**Student:** Trapped gas is supposed to open a void area fraction $f_0=3nk_BT/(2W)$, whatever the wafer stiffness. But the outside air presses on the wafers. Doesn't that spoil it?

**Lecturer:** Keep the outside pressure $p_0$ and see. Here $n$ counts trapped molecules per interface area, and $W$ is the work to separate unit bonded area. Take identical, isolated, circular voids of radius $a$, each holding $N$ molecules of ideal gas at pressure $p$ and temperature $T$. Both wafers are linear Kirchhoff plates of thickness $t\ll a$, clamped at the rim, each deflected by $w\ll t$. With $x,y$ along the cube axes of a (100) wafer and elastic constants $C_{ij}$,

$$\frac{t^3}{12}\left[Q_{11}(w_{xxxx}+w_{yyyy})+2(Q_{12}+2C_{44})w_{xxyy}\right]=\Delta p,$$

where $\Delta p=p-p_0$ and $Q_{1j}=C_{1j}-C_{12}^2/C_{11}$. The clamped solution is

$$w=\frac{\Delta p\,(a^2-x^2-y^2)^2}{64D},\qquad D=\frac{t^3}{48}(3Q_{11}+Q_{12}+2C_{44}).$$

Integrating both deflections gives the volume $V=S\,\Delta p$, with $S=\pi a^6/(96D)$.

**Student:** That contains the stiffness $D$. How can it cancel?

**Lecturer:** Up to a constant, the free energy of a void is

$$\mathcal F=\frac{V^2}{2S}+p_0V+\pi a^2W-Nk_BT\ln V.$$

Stationarity in $V$ gives $pV=Nk_BT$. Stationarity in $a$, with $S\propto a^6$, gives

$$\Delta p\,V=\tfrac23\pi a^2W,$$

in which $D$ no longer appears. Now the assumption enters: setting $p_0=0$ identifies $\Delta p\,V$ with $pV$, so $Nk_BT=\tfrac23\pi a^2W$. With $\nu$ voids per area, $n=\nu N$ and $f=\nu\pi a^2$, which yields $f_0$.

**Student:** And if I refuse that identification?

**Lecturer:** Then you need the overpressure itself. Inserting $V=S\,\Delta p$ into the rim condition gives $\Delta p=8\sqrt{DW}/a^2$, hence

$$Nk_BT=\tfrac23\pi a^2W\left(1+\frac{p_0a^2}{8\sqrt{DW}}\right).$$

Stiffness returns through the ratio $p_0/\Delta p$.

**Student:** But the radius in your correction is itself unknown.

**Lecturer:** Hold $n$ and $\nu$ fixed. Let $a_0^2=f_0/(\pi\nu)$ be the squared radius at $p_0=0$, and put $u=f/f_0=a^2/a_0^2$. Then

$$u+\varepsilon u^2=1,\qquad \varepsilon=\frac{p_0a_0^2}{8\sqrt{DW}},$$

and the positive root is

$$\frac{f}{f_0}=\frac{2}{1+\sqrt{1+4\varepsilon}}=1-\varepsilon+O(\varepsilon^2).$$

The first correction is $-\varepsilon$. Since $1-u=\varepsilon u^2<\varepsilon$, it overstates the reduction.

**Student:** Does it matter for a hydrophobic Si(100) pair releasing all its dihydride hydrogen at 500 °C?

**Lecturer:** Each dihydride site supplies one H₂, and there are two faces. For a model pair, assume 7 × 10¹⁴ sites per cm² on each face, with all the gas entering voids, so $n$ is 1.40 × 10¹⁵ cm⁻². Assume also $W$ = 1.5 J/m², $t$ = 0.5 mm and $\nu$ = 0.2 cm⁻². The compiled values (Oses 2018) of $C_{11}$, $C_{12}$ and $C_{44}$ are 165.64, 63.94 and 79.51 GPa; assume they hold at this temperature.

The model then has $D$ = 1.62 J, $f_0$ = 14.9% and $a_0$ = 4.88 mm. At $p_0$ = 100 kPa, $\varepsilon$ = 0.191. First order gives $f$ = 12.1%. The full root gives 12.8%, a relative reduction of 14.1%, with radius 4.52 mm and overpressure 610 kPa.

**Student:** So thinning the wafers changes the void area after all?

**Lecturer:** Yes, because $\varepsilon\propto t^{-3/2}$. Halving both thicknesses at the same $n$ and $\nu$ raises $\varepsilon$ to 0.540 and lowers $f$ to 10.8%, while $f_0$ stays put. Independence of stiffness is the limit $p_0\ll 8\sqrt{DW}/a_0^2$.

The void area fraction falls ever further below the constant $f_0$ as the wafers get thinner, as you see in the plot of $f$ against $t$ at $p_0$ = 100 kPa, with $n$, $\nu$, $W$ and $T$ those of the model pair. The first-order curve $f_0(1-\varepsilon)$ stays close to the full root for thick wafers, but it always lies below it and greatly overstates the reduction at the thin end.

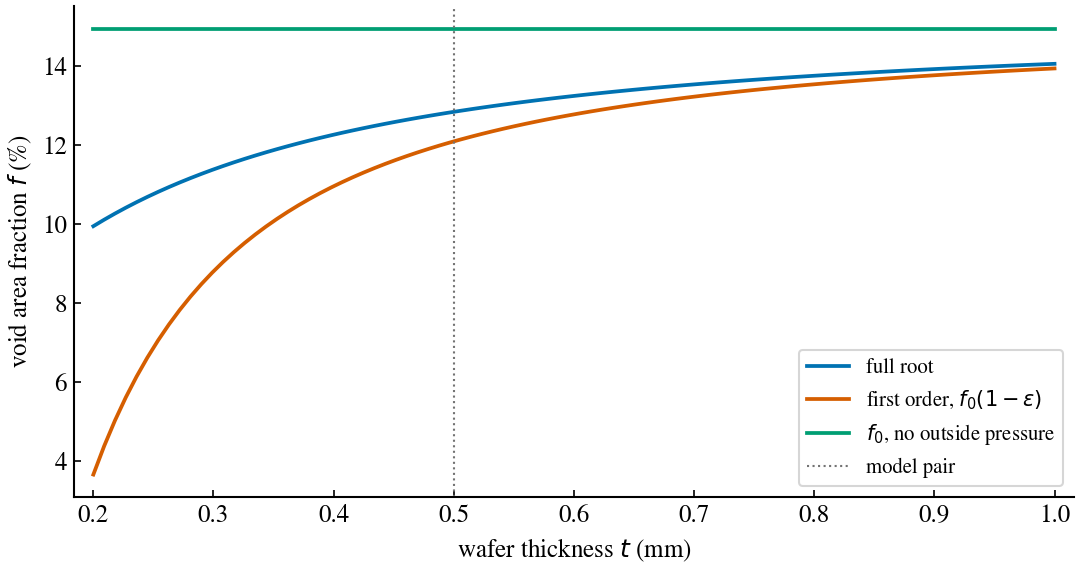

